## Doubly exponential convergence of surface decimation

### Model, conventions and the claim

A semi-infinite contact metal is modelled as a stack of identical layers $j=0,1,2,\dots$ with spacing $d$. Layer 0 is the surface. At a fixed wave vector parallel to the surface each layer carries one orbital of energy $\varepsilon_0$, and neighbouring layers are coupled by a real hopping $t>0$. The retarded Green function is $G=(z-H)^{-1}$ with $z=E+i\eta$ and $\eta>0$. The quantity sought is its surface element $g=G_{00}$.

Write $\psi_j=G_{j0}$ and $x_0=z-\varepsilon_0$. The first column of $(z-H)G=1$ reads

$$x_0\psi_0-t\psi_1=1,\qquad x_0\psi_j=t(\psi_{j-1}+\psi_{j+1})\quad(j\ge1).$$

**The decay factor.** Define $\lambda$ by

$$\lambda+\frac1\lambda=\frac{x_0}{t},\qquad |\lambda|<1 .$$

The two roots of this quadratic have product 1. Neither lies on the unit circle, because $\lambda+1/\lambda$ would then be real, whereas $x_0/t$ has the imaginary part $\eta/t>0$. One root therefore lies inside the circle.

**The closed form of $g$.** For $\eta>0$ the column $\psi_j$ is square summable, so $\psi_j=g\lambda^j$. The surface equation gives $g(x_0-t\lambda)=1$, and since $x_0-t\lambda=t/\lambda$,

$$g=\frac{\lambda}{t}.$$

**The decimation.** Let $N=2^n$. After $n$ steps the surviving layers are $0,N,2N,\dots$, and their equations have the form

$$s_n\psi_0-a_n\psi_N=1,\qquad x_n\psi_{jN}=a_n\left(\psi_{(j-1)N}+\psi_{(j+1)N}\right),$$

with $s_0=x_0$ and $a_0=t$. Solving the equations with odd $j$ for $\psi_{jN}$ and inserting the result into the others gives

$$a_{n+1}=\frac{a_n^2}{x_n},\qquad x_{n+1}=x_n-2a_{n+1},\qquad s_{n+1}=s_n-a_{n+1}.$$

Each step doubles the spacing of the surviving layers. The estimate of $g$ after $n$ steps drops the remaining coupling: $g_n=1/s_n$.

Define the self-energies by $1/g=x_0-\Sigma$ and $1/g_n=x_0-\Sigma_n$. The residual self-energy is then $\Delta_n=\Sigma-\Sigma_n=s_n-1/g$. The claim is

$$\boxed{\;\Delta_n=t\left(\frac1\lambda-\lambda\right)\frac{\lambda^{2^{n+1}}}{1-\lambda^{2^{n+1}}}\;}$$

Hence $|\Delta_n|/|\lambda|^{2^{n+1}}$ tends to the constant $|t(1/\lambda-\lambda)|$. The exponent itself grows exponentially with $n$, so the convergence is doubly exponential.

### Route 1: decimation as Newton's iteration for a square root

This route works with the renormalised parameters alone.

**An invariant.** From the recursion,

$$x_{n+1}^2-4a_{n+1}^2=x_n^2-4a_n^2+\frac{4a_n^4}{x_n^2}-\frac{4a_n^4}{x_n^2}=x_n^2-4a_n^2 .$$

The combination $x_n^2-4a_n^2$ therefore keeps its initial value

$$D^2=x_0^2-4t^2,\qquad D=t\left(\frac1\lambda-\lambda\right),$$

where the second equation fixes the sign of the root. Since $\lambda\ne\pm1$, $D\neq0$.

**Newton's iteration.** Replacing $a_n^2$ by $(x_n^2-D^2)/4$ in the recursion for $x_n$ gives

$$x_{n+1}=x_n-\frac{x_n^2-D^2}{2x_n}=\frac12\left(x_n+\frac{D^2}{x_n}\right).$$

This is Newton's iteration for a root of $x^2-D^2=0$.

**Linearising the iteration.** Adding or subtracting $D$ produces perfect squares,

$$x_{n+1}\pm D=\frac{(x_n\pm D)^2}{2x_n}.$$

The ratio $w_n=(x_n-D)/(x_n+D)$ therefore obeys $w_{n+1}=w_n^2$. Its starting value follows from $x_0-D=2t\lambda$ and $x_0+D=2t/\lambda$:

$$w_0=\lambda^2,\qquad w_n=\lambda^{2^{n+1}} .$$

No step divides by zero. If $|w_n|<1$, then

$$x_n=D\,\frac{1+w_n}{1-w_n}\neq0,\qquad x_n+D=\frac{2D}{1-w_n}\ne0,$$

so the next step is defined, and $|w_{n+1}|<1$ again.

**The surface parameter.** Each step lowers $x_n$ by $2a_{n+1}$ and $s_n$ by $a_{n+1}$. Since $s_0=x_0$,

$$s_n=\frac{x_0+x_n}{2}.$$

Also $1/g=t/\lambda=(x_0+D)/2$. Subtraction gives

$$\Delta_n=\frac{x_n-D}{2}=\frac{D\,w_n}{1-w_n},$$

which is the boxed result.

Two consequences follow. First, $\Delta_{n+1}=\Delta_n^2/x_n$, the quadratic convergence of Newton's iteration. Second, the invariant gives $a_n^2=D^2w_n/(1-w_n)^2$. The coupling $|a_n|$ thus scales as $|\lambda|^{2^n}$ at large $n$, while the residual self-energy carries twice that exponent.

### Route 2: a wave reflected from a hard wall

This route uses the recursion solely as an elimination of unknowns. The residual comes from solving a boundary-value problem on the original layers.

**What $g_n$ represents.** After $n$ steps, the renormalised equation of layer $jN$ with $j\ge1$ is a linear combination of the original equations of layers $jN-N+1$ to $jN+N-1$. The surface equation combines those of layers $0$ to $N-1$. Both statements hold at $n=0$. In the next step the surface equation absorbs that of layer $N$, which extends its range to $2N-1$. An interior equation absorbs those of its two neighbours, which extends its range by $N$ on each side. The statements therefore hold for every $n$.

Setting $\psi_N=0$ in the surface equation gives $s_n\psi_0=1$. Hence $g_n$ is the surface Green function of a finite stack of the $N=2^n$ layers $0,\dots,N-1$, with a hard wall at layer $N$.

The divisors $x_k$ in this elimination are nonzero. Consider a finite stack of layers $1$ to $2^{k+1}-1$ with hard walls at both ends and a unit source at the central layer $2^k$. Its Hamiltonian is Hermitian and $\eta>0$, so a solution exists. Elimination with the earlier divisors $x_0,\dots,x_{k-1}$ leaves $x_k\psi_{2^k}=1$, which excludes $x_k=0$. Induction on $k$ covers all steps.

**Solving the finite stack.** The equations at layers $1\le j\le N-1$ are solved by $\lambda^j$ and $\lambda^{-j}$. The combination that vanishes at the wall is

$$\psi_j=C\left(\lambda^j-\lambda^{2N-j}\right).$$

The first term decays away from the surface. The second is its reflection from the wall.

Extend this formula to $j=-1$. The difference equation then also holds at $j=0$, so that $x_0\psi_0-t\psi_1=t\psi_{-1}$. The surface equation becomes $t\psi_{-1}=1$, which fixes

$$C=\frac{1}{t\left(\lambda^{-1}-\lambda^{2N+1}\right)} .$$

Therefore

$$g_n=\psi_0=\frac{\lambda}{t}\,\frac{1-\lambda^{2N}}{1-\lambda^{2N+2}} .$$

**The residual.** Taking the reciprocal and subtracting $1/g=t/\lambda$,

$$\Delta_n=\frac t\lambda\left[\frac{1-\lambda^{2N+2}}{1-\lambda^{2N}}-1\right]
=\frac t\lambda\,\frac{(1-\lambda^2)\lambda^{2N}}{1-\lambda^{2N}} .$$

With $N=2^n$ this is again the boxed result. The exponent $2N$ counts the layer spacings on the way to the wall and back.

The same solution gives the relative error of the Green function,

$$\frac{g_n-g}{g}=-\frac{(1-\lambda^2)\lambda^{2N}}{1-\lambda^{2N+2}} .$$

If $|\lambda|^{2N}\le\delta<1$, its modulus is below $2\delta/(1-\delta)$, because $|1-\lambda^2|<2$ and $|1-\lambda^{2N+2}|\geq1-\delta$.

### Number of steps inside the band

Put $\lambda=e^{-q+i\theta}$ with $q>0$. The imaginary part of $\lambda+1/\lambda=x_0/t$ gives

$$\sinh q=\frac{\eta}{2t|\sin\theta|} .$$

The band of the infinite stack is $E=\varepsilon_0+2t\cos kd$, with speed $v=|dE/dk|/\hbar$. Hence

$$\frac{\hbar v}{d}=2t|\sin kd|=\sqrt{4t^2-(E-\varepsilon_0)^2} .$$

Fix $E$ strictly inside the band and let $\eta\to0$. The roots of the quadratic vary continuously with $z$, so $2t|\sin\theta|\to\hbar v/d$, and

$$q\simeq\frac{\eta d}{\hbar v} .$$

The requirement $|\lambda|^{2^{n+1}}=e^{-2^{n+1}q}\le\delta$ is met when

$$n\ge\log_2\frac{\ln(1/\delta)}{2q}
\simeq\log_2\frac{\hbar v}{\eta d}+\log_2\frac{\ln(1/\delta)}{2} .$$

The first term is the cost of a small broadening: each halving of $\eta$ adds one step. The second depends on the tolerance alone and vanishes for $\delta=e^{-2}$.

### Check against the closed form

The assumed model parameters are $t=$ 1 eV, $E-\varepsilon_0=$ 0.5 eV and $\eta=$ 10 meV. They give $|\lambda|=$ 0.99485 and $\hbar v/d=$ 1.94 eV. The table compares $|s_n-t/\lambda|$, with $s_n$ obtained by running the recursion, with the modulus of the boxed formula.

| $n$ | $\lvert\lambda\rvert^{2^{n+1}}$ | $\lvert\Delta_n\rvert$, recursion (meV) | $\lvert\Delta_n\rvert$, formula (meV) |
|---|---|---|---|
| 4 | 0.848 | 1130 | 1130 |
| 6 | 0.516 | 1240 | 1240 |
| 8 | 0.0711 | 130 | 130 |
| 10 | 2.55 × 10⁻⁵ | 0.0494 | 0.0494 |
| 11 | 6.52 × 10⁻¹⁰ | 1.26 × 10⁻⁶ | 1.26 × 10⁻⁶ |

For a chosen tolerance $\delta=$ 10⁻⁶, the broadening term $\log_2[\hbar v/(\eta d)]$ is 7.60 and the tolerance term is 2.79. Their sum is 10.4, so 11 steps meet the tolerance in this model.

How many more steps does a smaller broadening cost? The figure shows $|\lambda|^{2^{n+1}}$, drawn as a continuous function of $n$, for $\eta=$ 10 meV and for two successive halvings, with $t=$ 1 eV and $E-\varepsilon_0=$ 0.5 eV held fixed. Each curve steepens as it falls on the logarithmic scale, and each halving of $\eta$ moves its crossing with the tolerance $\delta$ one step to the right.

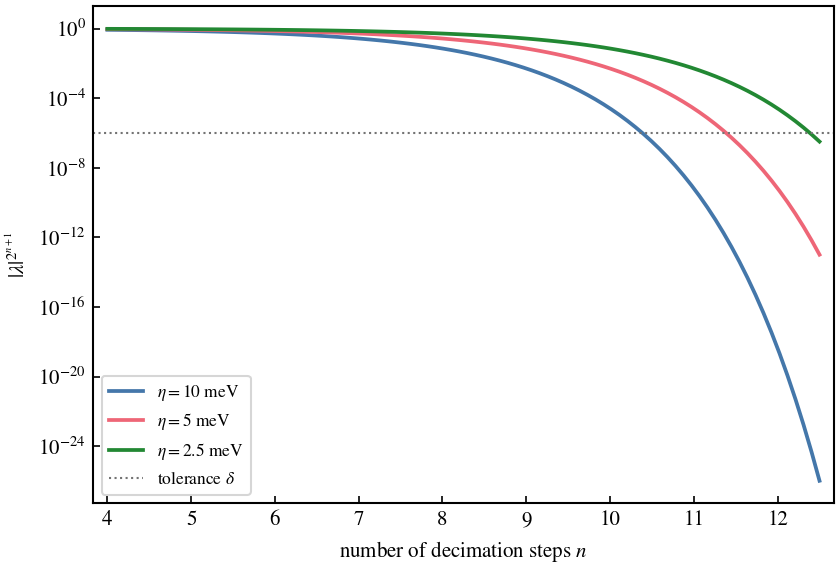

### Several channels

Suppose each layer has several orbitals, with a Hermitian on-site matrix $h$ and a Hermitian, invertible hopping matrix $\tau$ that commute. A common unitary transformation then splits the stack into independent chains, each with its own hopping $t_\nu$ and decay factor $\lambda_\nu$. A negative $t_\nu$ is made positive by reversing the sign of the orbital in every second layer, which leaves the surface Green function unchanged. The norm of the residual self-energy matrix is the largest $|\Delta_n^{(\nu)}|$. At large $n$ it scales as $|\lambda|^{2^{n+1}}$, where $\lambda$ is now the slowest decay factor, the $\lambda_\nu$ of largest modulus.

### What each route assumes

Both routes assume $\eta>0$, coupling between neighbouring layers alone, and the same $\varepsilon_0$ and $t$ throughout the stack. Both compare with $g=\lambda/t$, which rests on the square-summable solution. The step count further assumes an energy strictly inside the band and the limit of small $\eta$.

**Route 1** assumes that the renormalised quantities are numbers, or commuting matrices treated channel by channel. The invariant and the square root $D$ depend on this. It needs the recursion in its doubling form, but neither the wave function between the surviving layers nor the interpretation of $g_n$ as a finite stack.

**Route 2** assumes that elimination preserves the solution of the linear equations, and that dropping the last coupling amounts to a hard wall. It needs the two independent solutions $\lambda^{\pm j}$ of the uniform stack, but neither the invariant nor Newton's iteration. Its formula for the finite stack holds for every positive integer $N$. Adding one layer at a time therefore multiplies $\lambda^{2N}$ by $\lambda^2$, whereas a decimation step squares it.